\paragraph{1. Model and conventions.}
Take the Hubbard model
\begin{equation}
H=-t\sum_{\langle ij\rangle,\sigma}\bigl(c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.}\bigr)
+U\sum_i n_{i\uparrow}n_{i\downarrow}-\mu\sum_{i,\sigma}n_{i\sigma}
\end{equation}
with $U>0$ at half filling, $\mu=U/2$, each bond being counted once. The lattice is bipartite: all sites are equivalent, each has $Z$ neighbours, and every bond joins sublattice $A$ to sublattice $B$. We write $\sigma=\pm1$ for $\uparrow,\downarrow$ and set $k_B=1$ until the numerical illustration. Green functions are $G(\tau)=-\langle T_\tau c(\tau)c^\dagger(0)\rangle$, taken at the Matsubara energies $\omega=(2n+1)\pi T$.

Let $\hat\varepsilon$ be the hopping matrix and $\rho(\varepsilon)$ its density of states per site and spin, normalised to one and assumed to vanish for $|\varepsilon|>W$. Its moments $M_k=\int d\varepsilon\,\rho\,\varepsilon^k=(\hat\varepsilon^k)_{ii}$ count closed walks of $k$ steps. A closed walk of two steps goes to a neighbour and back, so
\begin{equation}
M_2=Zt^2\equiv t_*^2 .
\end{equation}

\paragraph{2. What is assumed about the self-energy.}
The premise of dynamical mean-field theory (DMFT) is that the self-energy is local and equals that of an impurity model whose Green function matches the on-site lattice Green function. This is the theory of the limit $Z\to\infty$ at fixed $t_*$; at finite $Z$ we adopt it as an approximation.

A local self-energy may still depend on sublattice and spin. The Hamiltonian is invariant under a lattice symmetry that exchanges $A$ and $B$, and under a spin rotation that exchanges $\uparrow$ and $\downarrow$. We seek a collinear N\'eel state, which is uniform on each sublattice and keeps the product of these two operations:
\begin{equation}
\Sigma_{B\sigma}=\Sigma_{A,-\sigma},\qquad G_{B\sigma}=G_{A,-\sigma}.
\end{equation}
From here on a quantity without a sublattice label belongs to $A$. Define
\begin{equation}
\zeta_\sigma=i\omega+\mu-\Sigma_{A\sigma}(i\omega),\qquad
m=\langle n_{A\uparrow}-n_{A\downarrow}\rangle .
\end{equation}
An electron of spin $\sigma$ then sees $\zeta_\sigma$ on $A$ and $\zeta_{-\sigma}$ on $B$.

\paragraph{3. Why the opposite spin stands in the numerator.}
Order the sites so that all those of $A$ come first. The lattice Green function for spin $\sigma$ is $(D-\hat\varepsilon)^{-1}$, and we introduce a partner $\bar D$ with the diagonal blocks exchanged:
\begin{equation}
\hat\varepsilon=\begin{pmatrix}0&K\\K^\dagger&0\end{pmatrix},\quad
D=\begin{pmatrix}\zeta_\sigma&0\\0&\zeta_{-\sigma}\end{pmatrix},\quad
\bar D=\begin{pmatrix}\zeta_{-\sigma}&0\\0&\zeta_\sigma\end{pmatrix}.
\end{equation}
Here $K$ holds the hopping amplitudes between the sublattices. Block multiplication gives $D\hat\varepsilon=\hat\varepsilon\bar D$, so the cross terms cancel in $(D-\hat\varepsilon)(\bar D+\hat\varepsilon)=\zeta_\uparrow\zeta_\downarrow-\hat\varepsilon^2$. Hence
\begin{equation}
(D-\hat\varepsilon)^{-1}=(\bar D+\hat\varepsilon)\,\bigl(\zeta_\uparrow\zeta_\downarrow-\hat\varepsilon^2\bigr)^{-1}.
\end{equation}
A function of $\hat\varepsilon^2$ does not connect different sublattices, so its product with $\hat\varepsilon$ has no diagonal elements. On an $A$ site the remaining factor $\bar D$ equals $\zeta_{-\sigma}$, and the diagonal element of a function of $\hat\varepsilon$ is its average over $\rho$. Therefore
\begin{equation}\label{eq:afG}
G_\sigma(i\omega)=\zeta_{-\sigma}\int d\varepsilon\,\frac{\rho(\varepsilon)}{\zeta_\uparrow\zeta_\downarrow-\varepsilon^2}.
\end{equation}
The integral covers the whole band. No momentum label was used, so the formula applies to a tree as well as to a crystal.

\paragraph{4. Why one impurity problem suffices.}
Represent an $A$ site by an Anderson impurity with a spin-dependent bath,
\begin{equation}
H_{\rm imp}=Un_\uparrow n_\downarrow-\mu(n_\uparrow+n_\downarrow)
+\sum_{l,\sigma}\Bigl[\epsilon_{l\sigma}a^\dagger_{l\sigma}a_{l\sigma}
+V_{l\sigma}\bigl(a^\dagger_{l\sigma}c_\sigma+\mathrm{h.c.}\bigr)\Bigr],
\end{equation}
with real $V_{l\sigma}$. The bath enters through the hybridisation function
\begin{equation}\label{eq:afbath}
\Delta_\sigma(i\omega)=\sum_l\frac{V_{l\sigma}^2}{i\omega-\epsilon_{l\sigma}} .
\end{equation}
The impurity Dyson equation is $G_\sigma^{-1}=i\omega+\mu-\Delta_\sigma-\Sigma_\sigma$. Matching it to the lattice requires
\begin{equation}\label{eq:afD}
\Delta_\sigma=\zeta_\sigma-G_\sigma^{-1}.
\end{equation}
The impurity turns $\Delta_\sigma$ into $\Sigma_\sigma$, and \eqref{eq:afG} and \eqref{eq:afD} turn $\Sigma_\sigma$ back into $\Delta_\sigma$. The problem on $B$ is the same with the spins exchanged, so these equations are closed.

\paragraph{5. Where the Bethe relation comes from.}
Let $G^{(i)}$ be the inverse of $D-\hat\varepsilon$ with site $i$ removed. For $i$ in $A$, block inversion gives
\begin{equation}
G_\sigma^{-1}=\zeta_\sigma-t^2\sum_{j,j'}G^{(i)}_{jj'},
\end{equation}
where $j$ and $j'$ run over the neighbours of $i$. On the Bethe lattice, a tree, removing $i$ disconnects these neighbours, and the terms with $j\ne j'$ vanish. Each $G^{(i)}_{jj}$ obeys the same equation as $G_{B\sigma}$, with $Z-1$ branches in place of $Z$. One branch carries the weight $t^2=t_*^2/Z$, so the two functions coincide as $Z\to\infty$. Comparison with \eqref{eq:afD} yields
\begin{equation}\label{eq:afBethe}
\Delta_\sigma=t_*^2\,G_{B\sigma}=t_*^2\,G_{-\sigma}.
\end{equation}
To connect this with \eqref{eq:afG}, put $x=\zeta_\uparrow\zeta_\downarrow$ and $G_\sigma=\zeta_{-\sigma}I(x)$. Equations \eqref{eq:afD} and \eqref{eq:afBethe} become $t_*^2I^2-I+1/x=0$. The root that behaves as $1/x$ at large $x$ is
\begin{equation}
I(x)=\frac{1-\sqrt{1-4t_*^2/x}}{2t_*^2},
\end{equation}
which is the integral in \eqref{eq:afG} for the semicircle $\rho=\sqrt{4t_*^2-\varepsilon^2}/(2\pi t_*^2)$.

\paragraph{6. What survives on other lattices.}
For $|x|>W^2$ the geometric series in \eqref{eq:afG} converges, and
\begin{equation}
G_\sigma=\frac1{\zeta_\sigma}\Bigl(1+\frac{M_2}{x}+\frac{M_4}{x^2}+\dots\Bigr),\qquad
\Delta_\sigma=\frac{M_2}{\zeta_{-\sigma}}+\frac{M_4-M_2^2}{\zeta_\sigma\zeta_{-\sigma}^2}+\dots
\end{equation}
Inverting the first series gives $1/\zeta_{-\sigma}=G_{-\sigma}-M_2G_\sigma G_{-\sigma}^2+\dots$, and the second becomes
\begin{equation}\label{eq:afmom}
\Delta_\sigma=t_*^2\,G_{-\sigma}+\bigl(M_4-2M_2^2\bigr)G_\sigma G_{-\sigma}^2+\dots
\end{equation}
The Bethe relation is thus the leading term in the hopping on each lattice of the class considered.

\paragraph{7. Which limit ``large $U$'' means.}
We let $t_*/U\to0$ at fixed $TU/t_*^2$, so that $U/T\to\infty$. As a further premise we select the insulating solution, whose Green function tends to that of an isolated site in this limit.

At $\mu=U/2$ the empty and the doubly occupied site have energy $0$, and the two singly occupied states have energy $-U/2$. The former pair is suppressed by $e^{-U/2T}$ and drops out. The latter pair is degenerate, so a splitting of order $T$, although it vanishes relative to $U$, changes its probabilities by a finite amount. These must therefore be kept as unknowns,
\begin{equation}
p_\sigma=\tfrac12(1+\sigma m).
\end{equation}
An electron of spin $\sigma$ can be removed from the state $\sigma$ or added to the state $-\sigma$, each at the cost $U/2$. The Lehmann representation gives
\begin{equation}\label{eq:afat}
G_\sigma=\frac{p_\sigma}{i\omega+U/2}+\frac{p_{-\sigma}}{i\omega-U/2}.
\end{equation}
By the triangle inequality, $|G_\sigma|\le(\omega^2+U^2/4)^{-1/2}<2/U$. The ratio of the second term of \eqref{eq:afmom} to the first is therefore bounded at all Matsubara energies by
\begin{equation}\label{eq:afeta}
\eta=\frac{4\,|M_4-2M_2^2|}{M_2\,U^2},
\end{equation}
which vanishes in the limit. What remains is
\begin{equation}\label{eq:afDat}
\Delta_\sigma=\frac{t_*^2\,p_{-\sigma}}{i\omega+U/2}+\frac{t_*^2\,p_\sigma}{i\omega-U/2}.
\end{equation}

\paragraph{8. How the bath produces an exchange field.}
Compare \eqref{eq:afDat} with \eqref{eq:afbath}. For spin $\sigma$ the bath has a filled level at $-U/2$ with $V^2=t_*^2p_{-\sigma}$ and an empty level at $+U/2$ with $V^2=t_*^2p_\sigma$. The uncoupled system has two ground states, labelled by the impurity spin. They differ in the conserved total $S^z$ and do not mix, so nondegenerate perturbation theory applies to each.

An impurity of spin $\sigma$ has two virtual processes. It can pass its electron to the empty bath level of spin $\sigma$, or take one from the filled bath level of spin $-\sigma$. Both have $V^2=t_*^2p_\sigma$. Both cost $U$, half on the impurity and half in the bath. The second-order shift is
\begin{equation}\label{eq:afE}
\delta E_\sigma=-\frac{2t_*^2\,p_\sigma}{U}=-\frac{t_*^2}{U}\,(1+\sigma m).
\end{equation}
Odd orders vanish because each hop changes the impurity charge by one. Every excited state with the same particle numbers lies at least $U$ higher, so the fourth order is of size $t_*^4/U^3$. Divided by $T$, it vanishes as $t_*^2/U^2$, whereas $\delta E_\sigma/T$ stays finite.

\paragraph{9. The N\'eel temperature.}
All other states lie at least $U/2$ above the two ground states before the coupling is switched on, and their thermal weight vanishes in the limit. Hence $p_\sigma\propto e^{-\delta E_\sigma/T}$, and $m=p_\uparrow-p_\downarrow$ obeys
\begin{equation}\label{eq:afm}
m=\tanh\frac{\delta E_\downarrow-\delta E_\uparrow}{2T}=\tanh\frac{t_*^2\,m}{UT}.
\end{equation}
For $m>0$ the right side is concave, starts from zero and stays below one. A positive root therefore exists precisely when the initial slope $t_*^2/(UT)$ exceeds one, that is, below
\begin{equation}\label{eq:afTN}
T_N=\frac{t_*^2}{U}=\frac{Zt^2}{U}.
\end{equation}
Writing \eqref{eq:afm} as $T_N/T=\mathrm{artanh}(m)/m=1+m^2/3+\dots$ shows that the order sets in continuously, with $m^2\simeq3(1-T/T_N)$.

The spin reversal in \eqref{eq:afBethe} fixes the sign of the feedback. A uniform ansatz, $\Sigma_{B\sigma}=\Sigma_{A\sigma}$, would give $\Delta_\sigma=t_*^2G_\sigma$ and $m=-\tanh(T_Nm/T)$, whose two sides have opposite signs unless $m=0$.

\paragraph{10. Why this equals $ZJ/4$.}
Consider two electrons on one bond, with the constant chemical-potential term dropped. The triplet cannot hop and has energy $0$. The singlet couples with an amplitude of magnitude $2t$ to the symmetric doubly occupied state at energy $U$, and its energy becomes
\begin{equation}
E_s=\tfrac12\Bigl(U-\sqrt{U^2+16t^2}\Bigr)=-\frac{4t^2}{U}+O(t^4/U^3).
\end{equation}
Since $\mathbf S_i\cdot\mathbf S_j$ is $1/4$ in the triplet and $-3/4$ in the singlet, and second-order contributions of different bonds add,
\begin{equation}
H_{\rm eff}=J\sum_{\langle ij\rangle}\Bigl(\mathbf S_i\cdot\mathbf S_j-\tfrac14\Bigr),\qquad J=\frac{4t^2}{U}.
\end{equation}
Replace the $Z$ neighbours of an $A$ site by their mean value $\langle S^z_B\rangle=-m/2$. The state $S^z=\sigma/2$ then has the energy $-(ZJ/4)(1+\sigma m)$, identical to \eqref{eq:afE}. Thus, for the insulating N\'eel solution at half filling and to leading order in $t_*/U$, DMFT reproduces the Weiss mean-field equation of this Heisenberg model:
\begin{equation}
T_N=\frac{ZJ}{4}=\frac{t_*^2}{U}.
\end{equation}

\paragraph{11. Illustration: a cubic optical lattice.}
Model two spin states of fermionic atoms by a homogeneous, half-filled band $\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y+\cos k_z)$, with unit lattice spacing. Then $Z=6$ and $W=6t$. Averaging over the Brillouin zone gives $M_2=6t^2$ and $M_4=90t^4$, so \eqref{eq:afTN} and \eqref{eq:afeta} read
\begin{equation}
k_BT_N=\frac{6t^2}{U}=\frac32J,\qquad \eta=\frac{12t^2}{U^2}.
\end{equation}
With the isolated-site values $\zeta_\sigma=1/G_\sigma$ from \eqref{eq:afat}, $|x|>U^2/4$, so the condition $|x|>W^2$ of comment 6 is met for $U\ge12t$.

Assume a tunnelling rate $t/h=500$ Hz, where $h$ is Planck's constant; this gives $t/k_B=24.0$ nK. The table lists the leading-order DMFT values for this model, with $m$ solved from \eqref{eq:afm} at $T=8$ nK.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$U/t$ & $J/h$ (Hz) & $k_BT_N/t$ & $T_N$ (nK) & $U/(2k_BT_N)$ & $\eta$ & $m$\\
\hline
12 & 167 & 0.500 & 12.0 & 12 & 0.083 & 0.858\\
16 & 125 & 0.375 & 9.00 & 21.3 & 0.047 & 0.551\\
20 & 100 & 0.300 & 7.20 & 33.3 & 0.030 & 0\\
\hline
\end{tabular}
\end{center}

At fixed $t$, raising $U$ weakens the exchange and lowers $T_N$ as $1/U$. At the chosen temperature the N\'eel solution of \eqref{eq:afm} exists for $U/t<6t/(k_BT)=18.0$, which includes the first two rows and excludes the third.

The staggered magnetisation $m$ solved from \eqref{eq:afm} is plotted against temperature for the three values of $U/t$ in the table, at fixed $t/h=500$ Hz. Each curve falls from saturation and vanishes continuously at its own $T_N$, which drops from 12.0 nK at $U/t=12$ to 7.20 nK at $U/t=20$. The vertical line at $T=8$ nK meets the first two curves in the ordered phase and lies above $T_N$ for the third.

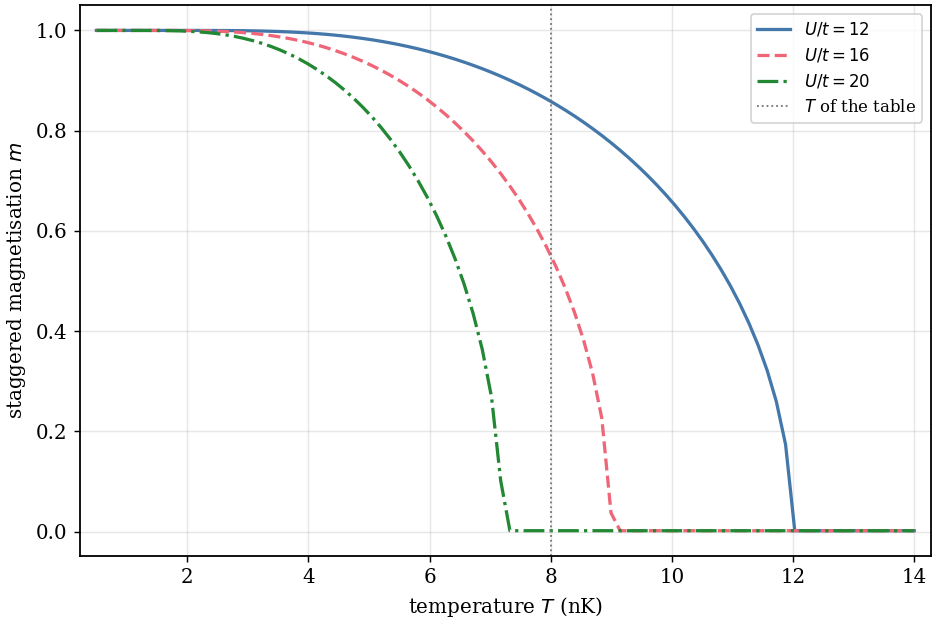

